\section*{Oscillation limit of a resonant-tunnelling diode with quasi-bound-state delay}

A resonant-tunnelling diode biased on the falling part of its current--voltage curve is represented here by a junction of admittance
\begin{equation}
Y(\omega)=j\omega C-\frac{G}{1+j\omega\tau}
\label{eq:Y}
\end{equation}
in series with a resistance $R_s$. The capacitance $C$ is the geometric one, $-G$ is the slope of the static curve of the junction, and $\tau$ is the response time of the quantum well. The notes below derive this admittance from charge conservation, find the frequency at which the net resistance ceases to be negative, and show in what sense that frequency limits oscillation.

\paragraph{1. On the signs.}
Small signals vary as $e^{j\omega t}$, with $j^2=-1$ and $\omega=2\pi f\ge0$. A natural mode varies as $e^{st}$ and grows if $\mathrm{Re}\,s>0$. The carriers are holes. The junction voltage $V$ is the potential of the emitter relative to the collector, and currents count as positive from emitter to collector. The constants $G$, $C$, $\tau$ and $R_s$ are all positive, so the minus sign of the negative conductance is written out in every formula. The voltage $V$ excludes the drop across $R_s$: the static differential resistance of the junction is $-1/G$, and that between the terminals is $R_s-1/G$.

\paragraph{2. On the premises.}
The model consists of six statements.
\begin{enumerate}
\item[(i)] Emitter and collector are conducting planes of area $A$, a distance $d$ apart, in a medium of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The field is quasi-static and normal to the planes, so $C=\varepsilon A/d$. The holes in the well form a sheet of charge $Q$ at a distance $ad$ from the emitter, with $0<a\le1$.
\item[(ii)] Holes enter the well as a current $I_e(V)$, a prescribed differentiable function of the instantaneous junction voltage that does not depend on $Q$. None return to the emitter.
\item[(iii)] Holes leave for the collector from a single quasi-bound state. Its occupation decays as $e^{-t/\tau}$ with constant $\tau$, which corresponds to an energy width $\Gamma=\hbar/\tau$. The outgoing current is therefore $I_c=Q/\tau$. The passage from one plane to the next takes no time.
\item[(iv)] The resistance $R_s$ is independent of frequency and carries the whole terminal current.
\item[(v)] Departures from the bias point $V_0$, marked by $\delta$, are kept to first order, and $dI_e/dV=-G$ at $V_0$.
\item[(vi)] The limit $a\to0$ is taken at fixed $G$, $C$ and $\tau$.
\end{enumerate}
Premise (vi) is first used at the end of Note 4 and is lifted in Note 12.

\paragraph{3. Where the factor $1/(1+j\omega\tau)$ comes from.}
The charge in the well changes by the difference between what enters and what leaves:
\begin{equation}
\frac{dQ}{dt}=I_e(V)-\frac{Q}{\tau}.
\label{eq:rate}
\end{equation}
In the static state $I_c=I_e(V_0)$. Thus $I_e(V)$ is the static curve of the junction, and the $G$ of premise (v) is the magnitude of its slope. Subtracting the static state from \eqref{eq:rate} and putting $\delta Q=\tau\,\delta I_c$ gives
\begin{equation}
\tau\frac{d\,\delta I_c}{dt}+\delta I_c=-G\,\delta V .
\label{eq:lin}
\end{equation}
After a voltage step $\delta V$ at $t=0$ the solution is $\delta I_c=-G\,\delta V\,(1-e^{-t/\tau})$. The outgoing current reaches its new value as fast as the stored charge readjusts, so the lifetime of the state is also the response time of the well. For a sinusoidal signal $d/dt$ becomes $j\omega$, and
\begin{equation}
\delta I_c=-\frac{G}{1+j\omega\tau}\,\delta V .
\label{eq:Ic}
\end{equation}
The well does two things to the current: it reduces the amplitude by the factor $(1+\omega^2\tau^2)^{-1/2}$, and it retards the phase by $\arctan\omega\tau$.

\paragraph{4. Which current flows in the leads.}
While $Q$ changes, $I_e$ and $I_c$ differ, and the terminal current has to be found from the charge $Q_e$ on the emitter plane. By Gauss's law the field is $Q_e/(\varepsilon A)$ between emitter and well and $(Q_e+Q)/(\varepsilon A)$ between well and collector. Multiplying by the widths $ad$ and $(1-a)d$ and adding gives
\begin{equation}
V=\frac{Q_e+(1-a)Q}{C}.
\label{eq:gauss}
\end{equation}
The lead supplies both the holes that leave the emitter and the change of $Q_e$, so $I=I_e+dQ_e/dt$. We solve \eqref{eq:gauss} for $Q_e$, differentiate, and use $dQ/dt=I_e-I_c$:
\begin{equation}
I=C\frac{dV}{dt}+aI_e+(1-a)I_c .
\label{eq:lead}
\end{equation}
Each particle current is weighted by the fraction of the gap that it crosses. With $\delta I_e=-G\,\delta V$ and \eqref{eq:Ic}, the ratio $\delta I/\delta V$ is
\begin{equation}
Y_a(\omega)=j\omega C-G\,\frac{1+ja\omega\tau}{1+j\omega\tau}.
\label{eq:Ya}
\end{equation}
For $a\to0$ this is \eqref{eq:Y}. The physical content of premise (vi) is that the whole conduction current seen by the leads is the delayed current $I_c$.

\paragraph{5. On the negative inductance.}
The second term of \eqref{eq:Y} is a branch in parallel with $C$, of impedance
\begin{equation}
-\frac{1+j\omega\tau}{G}=-\frac1G+j\omega L_Q,\qquad L_Q=-\frac{\tau}{G}.
\label{eq:LQ}
\end{equation}
The delay thus appears as an inductance in series with the negative resistance. This inductance is negative because the time constant of the branch, inductance divided by resistance, has to equal the positive time $\tau$. At fixed junction voltage the branch current then relaxes as $e^{-t/\tau}$, as \eqref{eq:lin} requires. A positive inductance $\tau/G$ would make it grow as $e^{t/\tau}$.

Separating \eqref{eq:Y} into real and imaginary parts gives
\begin{equation}
Y=-\frac{G}{1+\omega^2\tau^2}+j\omega\left(C+\frac{G\tau}{1+\omega^2\tau^2}\right).
\label{eq:parts}
\end{equation}
The apparent capacitance falls from $C+G\tau$ at low frequency to $C$ at high frequency, and it is the latter value that belongs in \eqref{eq:Y}. The real part is negative at every finite frequency, since the phase lag stays below $\pi/2$. The delay by itself therefore sets no limiting frequency. A limit arises when the junction has to overcome the loss in $R_s$.

\paragraph{6. The real part of the terminal impedance.}
Elements in series add as impedances, so $R_s$ has to be compared with $\mathrm{Re}(1/Y)$. Putting \eqref{eq:Y} over a common denominator and inverting gives
\begin{equation}
Z=R_s+\frac1Y=R_s+\frac{1+j\omega\tau}{-(G+\omega^2C\tau)+j\omega C}.
\label{eq:Z}
\end{equation}
The squared modulus of the denominator is
\begin{equation}
D(\omega)=(G+\omega^2C\tau)^2+\omega^2C^2 .
\label{eq:D}
\end{equation}
We multiply numerator and denominator by $-(G+\omega^2C\tau)-j\omega C$. The real part of the new numerator is $-(G+\omega^2C\tau)+\omega^2C\tau$, in which the terms in $\tau$ cancel. Hence
\begin{equation}
\mathrm{Re}\,Z=R_s-\frac{G}{D},\qquad
\mathrm{Im}\,Z=-\frac{\omega\,[\,C+\tau(G+\omega^2C\tau)\,]}{D}.
\label{eq:ReIm}
\end{equation}
The reactance is negative, that is capacitive, for all $\omega>0$. The function $D$ rises strictly and without bound from $D(0)=G^2$. Consequently $\mathrm{Re}\,Z$ rises strictly from $R_s-1/G$ towards $R_s$, and a band of negative resistance exists if and only if
\begin{equation}
GR_s<1 .
\label{eq:exist}
\end{equation}
We assume \eqref{eq:exist} from here on. The band then starts at zero frequency and ends at a single frequency $\omega_m$.

\paragraph{7. Solving for the end of the band.}
By \eqref{eq:ReIm} the resistance vanishes where $D=G/R_s$:
\begin{equation}
(G+\omega_m^2C\tau)^2+\omega_m^2C^2=\frac{G}{R_s}.
\label{eq:cond}
\end{equation}
Expanding the square gives $C^2\tau^2\omega_m^4+(C^2+2GC\tau)\,\omega_m^2+G^2-G/R_s=0$. After division by $C^2$ this is a quadratic in $x=\omega_m^2$,
\begin{equation}
\tau^2x^2+bx-\omega_0^2=0,
\label{eq:quad}
\end{equation}
with the abbreviations
\begin{equation}
b=1+\frac{2G\tau}{C},\qquad
\omega_0^2=\frac{G}{C^2}\left(\frac1{R_s}-G\right).
\label{eq:b}
\end{equation}
The term $2G\tau/C$ is the cross term of the square in \eqref{eq:cond}. Condition \eqref{eq:exist} makes $\omega_0^2$ positive, so the product of the roots, $-\omega_0^2/\tau^2$, is negative. One root is negative and belongs to no real frequency. The other is the result:
\begin{equation}
\boxed{\;\omega_m^2=\frac{\sqrt{b^2+4\tau^2G\,(1/R_s-G)/C^2}-b}{2\tau^2}\;}
\label{eq:result}
\end{equation}
Under premises (i)--(vi) and condition \eqref{eq:exist}, the net resistance is negative below $f_m=\omega_m/2\pi$ and positive above it.

Let $S$ denote the square root in \eqref{eq:result}. The terms in $G^2$ under the root cancel, and multiplying numerator and denominator by $S+b$ gives a second form of the result:
\begin{equation}
S=\sqrt{1+\frac{4G\tau}{C}+\frac{4G\tau^2}{R_sC^2}},\qquad
\omega_m^2=\frac{2\omega_0^2}{b+S}.
\label{eq:second}
\end{equation}
The limit depends on the device through three times: $\tau$, $C/G$ and $R_sC$. A change of area that scales $G$ and $C$ as $A$ and $R_s$ as $1/A$ leaves it unchanged.

\paragraph{8. Why a zero of the resistance limits oscillation.}
Connect the diode to a passive linear load of impedance $Z_L$, and let an ideal constant-voltage source in the loop hold the bias point. Passivity means $\mathrm{Re}\,Z_L\ge0$ at every real frequency. A small sinusoidal current of constant complex amplitude $\hat I\ne0$ can circulate without a drive if Kirchhoff's voltage law is satisfied:
\begin{equation}
Z(\omega)+Z_L(\omega)=0 .
\label{eq:loop}
\end{equation}
The real part of this equation is a balance of mean powers. The junction delivers $\frac12|\hat I|^2G/D$, the series resistance absorbs $\frac12|\hat I|^2R_s$, and the load absorbs $\frac12|\hat I|^2\,\mathrm{Re}\,Z_L$. Above $\omega_m$ we have $G/D<R_s$, so the junction does not cover the loss inside the diode, and no passive load satisfies \eqref{eq:loop}. A passive matching network does not change this conclusion, because it forms a passive load together with whatever terminates it.

Conversely, at any frequency with $0<\omega\le\omega_m$, equation \eqref{eq:loop} is satisfied by a resistance $R_L$ in series with an inductance $L$, where
\begin{equation}
R_L=\frac{G}{D}-R_s\ge0,\qquad
L=\frac{C+\tau(G+\omega^2C\tau)}{D}>0 .
\label{eq:load}
\end{equation}
Thus $\omega_m$ is the highest frequency at which a natural mode of the diode and a passive load can be undamped, and so stand at the threshold between decay and growth. At $\omega_m$ itself $R_L=0$, and no power is left for the load.

\paragraph{9. That the threshold separates decay from growth.}
Equation \eqref{eq:loop} locates an undamped mode but does not say on which side of it a disturbance grows. For that we need complex frequencies. Take the series load of Note 8, write $R=R_s+R_L$, and suppose $GR<1$. Replacing $j\omega$ by $s$ in \eqref{eq:Z} and \eqref{eq:loop} and clearing the denominator gives
\begin{equation}
(R+sL)(C\tau s^2+Cs-G)+1+s\tau=0 .
\label{eq:char}
\end{equation}
This is a cubic $c_3s^3+c_2s^2+c_1s+c_0=0$ with
\begin{equation}
c_3=LC\tau,\quad c_2=C(L+R\tau),\quad c_1=RC+\tau-GL,\quad c_0=1-GR .
\label{eq:coef}
\end{equation}
The coefficients $c_3$, $c_2$ and $c_0$ are positive. By the Routh--Hurwitz criterion all three roots then lie in the left half-plane if $c_2c_1-c_3c_0$ is positive, and two lie in the right half-plane if it is negative. Multiplying out,
\begin{equation}
c_2c_1-c_3c_0=C\,[\,R\tau(RC+\tau)+RCL-GL^2\,].
\label{eq:hurwitz}
\end{equation}
The bracket is positive at $L=0$ and changes sign at one positive inductance,
\begin{equation}
L_{\mathrm{th}}=\frac{RC}{2G}\,(1+S_R),
\label{eq:Lth}
\end{equation}
where $S_R$ is the $S$ of \eqref{eq:second} with $R$ in place of $R_s$. Disturbances decay for $L<L_{\mathrm{th}}$, and two modes grow for $L>L_{\mathrm{th}}$.

At $L=L_{\mathrm{th}}$ we have $c_1=c_3c_0/c_2$, and the cubic factors into $(c_3s+c_2)(s^2+c_0/c_2)$. It has one damped real root and a pair $s=\pm j\omega$. Since $L_{\mathrm{th}}+R\tau=RC(b+S_R)/(2G)$, the frequency of the pair is given by
\begin{equation}
\omega^2=\frac{c_0}{c_2}=\frac{2G\,(1/R-G)}{C^2\,(b+S_R)} .
\label{eq:wth}
\end{equation}
This is \eqref{eq:second} with $R$ in place of $R_s$, and for $R_L=0$ it is $\omega_m^2$. The roots depend continuously on $L$, so just above $L_{\mathrm{th}}$ the growing pair is still complex and describes an oscillation of rising amplitude near this frequency.

\paragraph{10. Short and long delays.}
At $\tau=0$ the form \eqref{eq:result} reads $0/0$, whereas \eqref{eq:second} has $b=S=1$ and gives $\omega_m=\omega_0$. The frequency $\omega_0$ defined in \eqref{eq:b} is therefore the limit of the same diode without delay. Differentiating \eqref{eq:quad} at fixed $G$, $C$ and $R_s$, and using $2\tau^2x+b=S$, gives
\begin{equation}
\frac{dx}{d\tau}=-\frac{2x\,(\tau x+G/C)}{S}<0 .
\label{eq:mono}
\end{equation}
Every increase of the delay lowers the limit, and $\omega_m<\omega_0$ for $\tau>0$.

A second bound follows from \eqref{eq:cond}. The term $\omega_m^2C^2$ is positive, so $G+\omega_m^2C\tau<\sqrt{G/R_s}$, or
\begin{equation}
\omega_m^2<\omega_\infty^2=\frac{\sqrt{G/R_s}-G}{C\tau}.
\label{eq:winf}
\end{equation}
As $\tau\to\infty$ this bound forces $\omega_m^2C^2$ to zero. That term then drops out of \eqref{eq:cond}, and $\omega_m/\omega_\infty\to1$. For long delays the limit thus falls as $\tau^{-1/2}$, and the product $\omega_m\tau$ grows without bound. In particular, $1/\tau$ is no upper limit on the oscillation frequency. The left side of \eqref{eq:quad} increases with positive $x$, so its root lies above $1/\tau^2$ when it is negative at $x=1/\tau^2$:
\begin{equation}
\omega_m\tau>1\quad\Longleftrightarrow\quad\omega_0^2\tau^2>1+b .
\label{eq:beyond}
\end{equation}

\paragraph{11. Why a steeper curve does not raise the limit indefinitely.}
By \eqref{eq:b} and \eqref{eq:second}, $\omega_m$ vanishes both as $G\to0$ and as $G\to1/R_s$. To find the maximum between these ends at fixed $C$, $R_s$ and $\tau$, we move $G/R_s$ to the left of \eqref{eq:cond} and complete the square in $G$:
\begin{equation}
\left(G+\omega_m^2C\tau-\frac{1}{2R_s}\right)^2
+\omega_m^2\,\frac{C\,(R_sC+\tau)}{R_s}=\frac{1}{4R_s^2}.
\label{eq:square}
\end{equation}
The square is non-negative, which gives a ceiling independent of $G$:
\begin{equation}
\omega_m\le\omega_*=\frac{1}{2\sqrt{R_sC\,(R_sC+\tau)}} .
\label{eq:ceiling}
\end{equation}
The ceiling is reached when the square vanishes, that is at $G=1/(2R_s)-\omega_*^2C\tau$, or
\begin{equation}
G_*=\frac{2R_sC+\tau}{4R_s\,(R_sC+\tau)} .
\label{eq:Gstar}
\end{equation}
The product $G_*R_s$ lies between $1/4$ and $1/2$, so the optimum satisfies \eqref{eq:exist}. It tends to $1/2$ as $\tau/(R_sC)\to0$ and to $1/4$ as $\tau/(R_sC)\to\infty$.

\paragraph{12. What premise (vi) leaves out.}
For a well at a finite distance from the emitter, the steps of Note 6 applied to \eqref{eq:Ya} give
\begin{equation}
\mathrm{Re}\,Z=R_s-\frac{G\,(1+a\omega^2\tau^2)}{(G+\omega^2C\tau)^2+\omega^2(C-aG\tau)^2}.
\label{eq:ReZa}
\end{equation}
Setting this to zero and collecting powers of $\omega^2$ reproduces \eqref{eq:quad} with the same $\omega_0$, but with $b$ replaced by
\begin{equation}
b_a=b-\frac{aG\tau}{C}\left[\,2+\frac{\tau}{C}\left(\frac1{R_s}-aG\right)\right].
\label{eq:ba}
\end{equation}
The product of the roots is still negative, so \eqref{eq:result} holds with $b_a$ in place of $b$. Condition \eqref{eq:exist} and $0<a\le1$ give $b_a<b$. The new quadratic is therefore negative at $x=\omega_m^2$, and its positive root lies higher. The undelayed current $aI_e$ in \eqref{eq:lead} raises the limit, and the result for $a\to0$ is a lower bound for all positions of the well at the same $G$, $C$, $R_s$ and $\tau$. At $a=1$ the delay cancels from \eqref{eq:Ya} and the limit is $\omega_0$.

\paragraph{13. Numerical illustration.}
Consider a model Si/SiGe hole resonant-tunnelling diode at 77~K with a response time $\tau=10$~ps, which corresponds to a level width $\Gamma=0.0658$~meV. The temperature enters the formulas through the values of the parameters, which are taken to hold at that temperature. We assume an area $A=25~\mu\mathrm{m}^2$, a spacing $d=50$~nm, a conductance $G=10$~mS and a series resistance $R_s=10~\Omega$. For $\varepsilon_r$ we take the static dielectric constant of silicon, 11.7 (compiled value for 300~K, Ioffe Institute), and assume that it applies to the whole stack at the operating temperature. The results are those of this model.

The capacitance is $C=51.8$~fF, and the other two characteristic times are $C/G=5.18$~ps and $R_sC=0.518$~ps. The product $GR_s=0.10$ satisfies \eqref{eq:exist}. Without delay the limit would be $\omega_0/2\pi=92.2$~GHz. With the delay, $\omega_0\tau=5.79$, $b=4.86$ and $S=12.56$, and \eqref{eq:result} gives
\begin{equation}
\omega_m\tau=\sqrt{\frac{S-b}{2}}=1.96,\qquad
f_m=31.2~\mathrm{GHz}.
\label{eq:number}
\end{equation}
The delay lowers the limit to 0.34 of its undelayed value. The limit nevertheless exceeds $1/(2\pi\tau)=15.9$~GHz, in agreement with \eqref{eq:beyond}, and it lies 4.0 per cent below the long-delay bound $\omega_\infty/2\pi=32.5$~GHz.

By \eqref{eq:Lth}, a lossless inductance of 351~pH puts the diode at threshold at $f_m$. At the lower frequency of 20~GHz, the threshold load \eqref{eq:load} is $R_L=16.8~\Omega$ in series with $L=626$~pH. Raising the conductance to its optimum $G_*=26.2$~mS would give $\omega_*/2\pi=34.1$~GHz, a gain of 9.2 per cent. Keeping the original conductance and replacing premise (vi) by an assumed well position $a=0.1$ gives $b_a=0.79$, which moves the limit from 31.2~GHz to 37.0~GHz.

The plot below shows the limit as a function of $\tau$ at fixed $G=10$~mS, $C=51.8$~fF and $R_s=10~\Omega$. As the delay grows, $f_m$ falls away from $\omega_0/2\pi$, crosses $1/(2\pi\tau)$ at $\tau=3.1$~ps, and approaches the bound $\omega_\infty/2\pi$, which decreases only as $\tau^{-1/2}$. The limit for $a=0.1$ lies above $f_m$ throughout and levels off, so premise (vi) matters most at long delays.

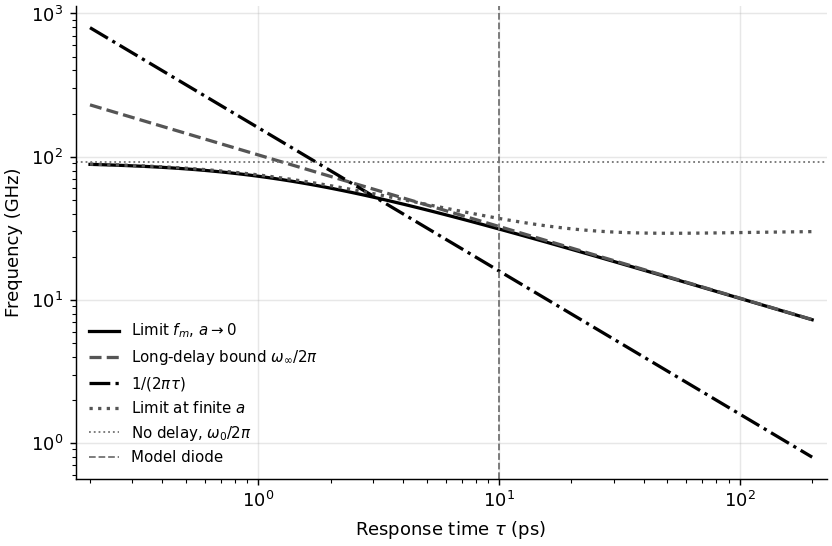

